Minibands of a semiconductor superlattice from the Floquet discriminant

Problem

A model semiconductor superlattice consists of wells of thickness d₁ = 9 nm alternating with barriers of thickness d₂ = 1 nm, so that its period is d = d₁ + d₂ = 10.0 nm. A conduction electron has an assumed effective mass m = 0.1 mₑ in both layers, where mₑ is the free-electron mass. The conduction-band edge V(x) is zero in the wells and has the assumed value V₀ = 0.3 eV in the barriers. The stack is infinite, there is no applied field and no scattering, and the electron has no motion parallel to the layers. Its envelope function ψ obeys

−(ħ²/2m) ψ″ + V(x) ψ = E ψ,

with ψ and ψ′ continuous at the interfaces. An energy E is called allowed if this equation has a nonzero solution that is bounded on the whole x axis. An interval of allowed energies is a miniband. All numerical results below belong to this model.

(a) For y″ + Q(x)y = 0 with a real coefficient Q of period d, derive the condition for bounded solutions.

(b) Apply it to a cell of two uniform layers. Then shrink each barrier to a delta function of the same area g = V₀d₂, which gives the delta-comb Kronig-Penney model.

(c) For the comb, find the edges of the two lowest minibands, the gap between them, and the effective mass at the bottom of the first miniband.

(d) For the comb, decide whether E = 30 meV and E = 60 meV are allowed. Give the Bloch wavenumber for an allowed energy. For a forbidden energy, give the decay length and the factor by which |ψ|² of the decaying solution falls over 10 periods.

(e) Recompute the band edges and the two test energies with barriers of finite thickness, and compare.

Solution

(a) The Floquet theorem and the discriminant

The envelope equation has the form

y″ + Q(x) y = 0,  Q(x + d) = Q(x),  (1)

with y = ψ and Q = 2m(E − V)/ħ², which has the unit nm⁻². For this part, let Q be any real, piecewise continuous function of period d, with y and y′ continuous.

Define two solutions by their starting values:

y₁(0) = 1, y₁′(0) = 0;  y₂(0) = 0, y₂′(0) = 1.

Thus y₁ is dimensionless and y₂ is a length. Because the equation is linear, any solution is y(x) = y(0) y₁(x) + y′(0) y₂(x). Collect the value and the slope in a column u(x) = (y, y′), and write matrices row by row. Crossing one period then gives

u(d) = M u(0),  M = [[y₁(d), y₂(d)], [y₁′(d), y₂′(d)]].  (2)

M is the monodromy matrix. Since Q repeats, each cell has the same matrix, and u(nd) = Mⁿ u(0) for any integer n.

The determinant of M is the Wronskian W = y₁y₂′ − y₂y₁′ evaluated at x = d. By (1),

W′ = y₁y₂″ − y₂y₁″ = −Q y₁y₂ + Q y₂y₁ = 0.

W is continuous and equals 1 at x = 0, so det M = 1. The eigenvalues λ of M therefore satisfy

λ² − Dλ + 1 = 0,  D = y₁(d) + y₂′(d).  (3)

The trace D is real and dimensionless and is called the discriminant. The two roots have product 1 and sum D. Writing them as exp(ikd) and exp(−ikd), with k complex if necessary, gives

2 cos(kd) = D.  (4)

Now start a solution from an eigenvector of M with eigenvalue λ = exp(ikd). The functions y(x + d) and λy(x) both solve (1) and have the same value and slope at x = 0, so they are equal for all x. The function p(x) = exp(−ikx) y(x) then obeys

p(x + d) = exp(−ikx) exp(−ikd) λ y(x) = p(x).

This proves the Floquet theorem: equation (1) has a solution

y(x) = exp(ikx) p(x),  p(x + d) = p(x),  (5)

with k fixed by (4) up to its sign and up to multiples of 2π/d. For real k we take 0 ≤ k ≤ π/d and call k the Bloch wavenumber. There are three cases.

If |D| < 2, k is real and the two eigenvalues are distinct numbers of modulus 1. The solutions (5) for k and −k are independent and bounded, so every solution is bounded.

If |D| > 2, the eigenvalues are real and have the sign of D. Their moduli are exp(−γd) and exp(γd), where γ > 0 is given by

cosh(γd) = |D|/2.  (6)

One Floquet solution grows exponentially toward positive x and the other toward negative x. No nonzero combination of them is bounded on the whole axis.

If |D| = 2, the eigenvalue λ = D/2 = ±1 is double. Its eigenvector gives a bounded solution that repeats, or changes sign, from cell to cell. Write M = λ(I + N), with I the unit matrix. The Cayley-Hamilton theorem gives N² = 0, so Mⁿ = λⁿ(I + nN), and a second solution grows linearly unless N = 0.

The allowed energies are therefore those with |D(E)| ≤ 2.

(b) Two uniform layers and the delta comb

In a uniform layer j, Q is a constant kⱼ². The solutions with the starting values of part (a) are cos(kⱼx) and sin(kⱼx)/kⱼ, with x measured from the start of the layer. A thickness dⱼ thus carries u forward by the matrix

Lⱼ = [[cos(kⱼdⱼ), sin(kⱼdⱼ)/kⱼ], [−kⱼ sin(kⱼdⱼ), cos(kⱼdⱼ)]].

For kⱼ = 0 the entries are read as limits. Place the well first and the barrier second. Since u is continuous at the interface, M = L₂L₁. With the abbreviations cⱼ = cos(kⱼdⱼ) and sⱼ = sin(kⱼdⱼ), its diagonal entries are

y₁(d) = c₁c₂ − (k₁/k₂) s₁s₂,
y₂′(d) = c₁c₂ − (k₂/k₁) s₁s₂.

Define the admittance of a layer as y′/(iy) for the wave exp(ikⱼx), which equals kⱼ. With the admittance ratio r = k₁/k₂, half the trace is

D/2 = cos(k₁d₁) cos(k₂d₂) − (1/2)(r + 1/r) sin(k₁d₁) sin(k₂d₂).  (7)

For the superlattice at 0 < E < V₀,

k₁ = √(2mE)/ħ,  k₂ = iκ,  κ = √(2m(V₀ − E))/ħ.

Then cos(k₂d₂) = cosh(κd₂), sin(k₂d₂) = i sinh(κd₂) and r + 1/r = i(κ/k₁ − k₁/κ). The two factors of i reverse the sign of the second term:

D/2 = cos(k₁d₁) cosh(κd₂) + (1/2)(κ/k₁ − k₁/κ) sin(k₁d₁) sinh(κd₂).  (8)

To obtain the comb, let d₂ → 0 while the area g = V₀d₂, the period d and the energy E stay fixed. Introduce the dimensionless barrier strength

P = mgd/ħ².

In this limit κ²d₂ → 2mg/ħ² = 2P/d, and hence κd₂ → 0. The entries of the barrier matrix become cosh(κd₂) → 1, sinh(κd₂)/κ → 0 and κ sinh(κd₂) → 2P/d, so

L₂ → [[1, 0], [2P/d, 1]].

A delta barrier thus leaves ψ continuous and raises its slope by (2P/d)ψ. Its matrix has determinant 1 and is the same in each cell, so the conclusions of part (a) carry over, with each cell starting just to the right of a barrier. The well now fills the period. With z = k₁d,

M = [[cos z, (d/z) sin z], [(2P cos z − z sin z)/d, cos z + (2P/z) sin z]].  (9)

Half the trace gives the dispersion relation of the comb:

cos(kd) = f(z),  f(z) = cos z + (P/z) sin z,  (10)

where the energy is E = E₀z² and E₀ = ħ²/(2md²).

(c) Minibands of the comb

The data give

ħ²/2m = 0.381 eV nm²,
g = V₀d₂ = 0.300 eV nm,
E₀ = (0.381 eV nm²)/(10.0 nm)² = 3.81 meV,
P = (0.300 eV nm)(10.0 nm)/(2 × 0.381 eV nm²) = 3.94.

No energy E ≤ 0 is allowed. At E = 0, f = 1 + P. For E < 0, putting z = is with s > 0 gives f = cosh s + (P/s) sinh s. Both values exceed 1.

For z > 0, define the angle φ = arctan(P/z), which lies between 0 and π/2. The addition theorem for the cosine turns (10) into

f(z) = cos(z − φ)/cos φ.

The condition |f| ≤ 1 becomes |cos(z − φ)| ≤ cos φ. It holds when z − φ lies between (n − 1)π + φ and nπ − φ, with n = 1, 2, 3, … numbering the minibands. Miniband n therefore occupies zₙ ≤ z ≤ nπ, where the lower edge solves

zₙ − 2 arctan(P/zₙ) = (n − 1)π.  (11)

The left side increases steadily with zₙ, and the arctangent term lies between 0 and π. Equation (11) thus has one root, located between (n − 1)π and nπ. It follows that each pair of neighbouring minibands is separated by a gap for any P > 0.

The upper edges, E = n²π²E₀, do not depend on P. The bounded solution there is sin(nπx/d), which vanishes at each barrier and so has no jump in slope.

Solving (11) numerically gives z₁ = 2.144 and z₂ = 4.565. The edges are

bottom of miniband 1: E₀z₁² = 17.5 meV,
top of miniband 1: π²E₀ = 37.6 meV,
bottom of miniband 2: E₀z₂² = 79.4 meV,
top of miniband 2: 4π²E₀ = 150.4 meV.

The first miniband is 20.1 meV wide, and the gap above it is 41.8 meV. At the four edges f takes the values +1, −1, −1 and +1 in turn. By (10), the first miniband runs from k = 0 at its bottom to k = π/d at its top, and the first gap opens at k = π/d.

Define the miniband mass m* by E = E₀z₁² + ħ²k²/(2m*) to second order in k. Expanding both sides of (10) about k = 0 and z = z₁ gives, to this order,

−(kd)²/2 = f′(z₁)(z − z₁).

The energy above the band bottom is then

2E₀z₁(z − z₁) = −E₀z₁(kd)²/f′(z₁) = −(ħ²k²/2m) z₁/f′(z₁),

so that m*/m = −f′(z₁)/z₁. The derivative is

f′(z) = −sin z + (P/z)(cos z − (sin z)/z).

For n = 1, equation (11) says P/z₁ = tan(z₁/2). The identity sin z = tan(z/2)(1 + cos z) then gives f′(z₁) = −(P/z₁)(1 + (sin z₁)/z₁), and

m*/m = (P/z₁²)(1 + (sin z₁)/z₁) = 1.19.  (12)

The mass for motion along the stack at the bottom of the first miniband is m* = 0.119 mₑ.

(d) The two test energies

At E = 30 meV, z = √(E/E₀) = 2.806. The entries of the monodromy matrix (9) are

y₁(d) = −0.944,
y₂(d) = 1.17 nm,
y₁′(d) = −0.836 nm⁻¹,
y₂′(d) = −0.0203.

The units of the off-diagonal entries cancel in the determinant, which equals 1. The discriminant is D = y₁(d) + y₂′(d) = −0.965. Since |D| < 2, this energy is allowed, and by part (c) it lies in the first miniband. Equation (4) gives

k = arccos(D/2)/d = 2.07/(10.0 nm) = 0.207 nm⁻¹.

At E = 60 meV, z = 3.968 and D = 2f(z) = −2.81. Since D < −2, this energy is forbidden, and it lies in the first gap. Equation (6) gives

γd = arcosh(|D|/2) = 0.874,

so the decay length of the amplitude is

1/γ = (10.0 nm)/0.874 = 11.4 nm.

The solution that decays toward positive x has the eigenvalue λ = −exp(−γd) = −0.417. It changes sign and shrinks by the same factor in each period. Over n = 10 periods its squared modulus falls by the factor

|ψ(x + nd)|²/|ψ(x)|² = exp(−2nγd) = 2.5 × 10⁻⁸.

(e) Barriers of finite thickness

Return to (8) with d₁ = 9 nm, d₂ = 1 nm and V₀ = 0.3 eV. The band edges are the energies at which its right side equals +1 or −1. The four lowest roots, found numerically, lie below V₀, within the range for which (8) was written. They are listed with the comb values and with the difference expressed as a percentage of the finite-barrier value.

Edge | D/2 | Finite barriers (meV) | Comb (meV) | Difference (%)
Bottom of miniband 1 | +1 | 18.9 | 17.5 | 7.2
Top of miniband 1 | −1 | 38.1 | 37.6 | 1.2
Bottom of miniband 2 | −1 | 82.9 | 79.4 | 4.2
Top of miniband 2 | +1 | 152.2 | 150.4 | 1.2

The comb places each of the four edges below its finite-barrier value, and the relative difference is largest at the bottom of the first miniband. With finite barriers the first miniband is 19.2 meV wide, against 20.1 meV for the comb. The first gap is 44.8 meV, against 41.8 meV.

At E = 30 meV the layer constants are k₁ = 0.281 nm⁻¹ and κ = 0.842 nm⁻¹, and (8) gives D = −0.790. The energy is again allowed, with a Bloch wavenumber k = 0.198 nm⁻¹, against 0.207 nm⁻¹ for the comb.

At E = 60 meV they are k₁ = 0.397 nm⁻¹ and κ = 0.794 nm⁻¹, and (8) gives D = −2.97. The energy is again forbidden, with a decay length 1/γ = 10.5 nm, against 11.4 nm for the comb.

The dip of D/2 below −1 marks the first gap, and it is deeper and wider for the finite barriers of (8) than for the comb of (10), both plotted against E for d = 10.0 nm and g = 0.300 eV nm. The minibands are the ranges where a curve lies between −1 and +1, and the comb reaches each edge at a slightly lower energy. In both models the test energy of 30 meV falls inside the first miniband and that of 60 meV inside the gap.

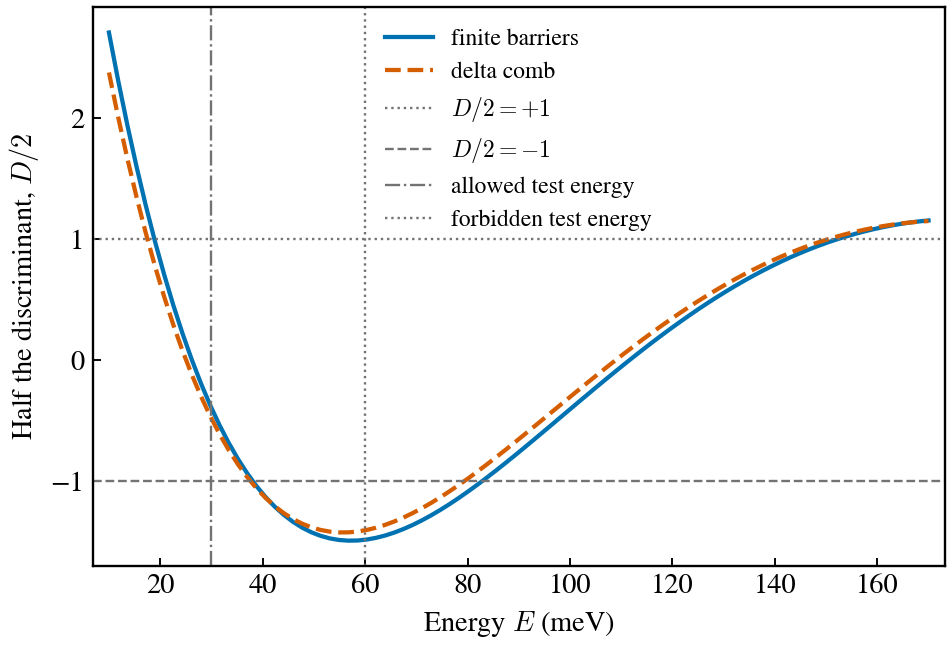

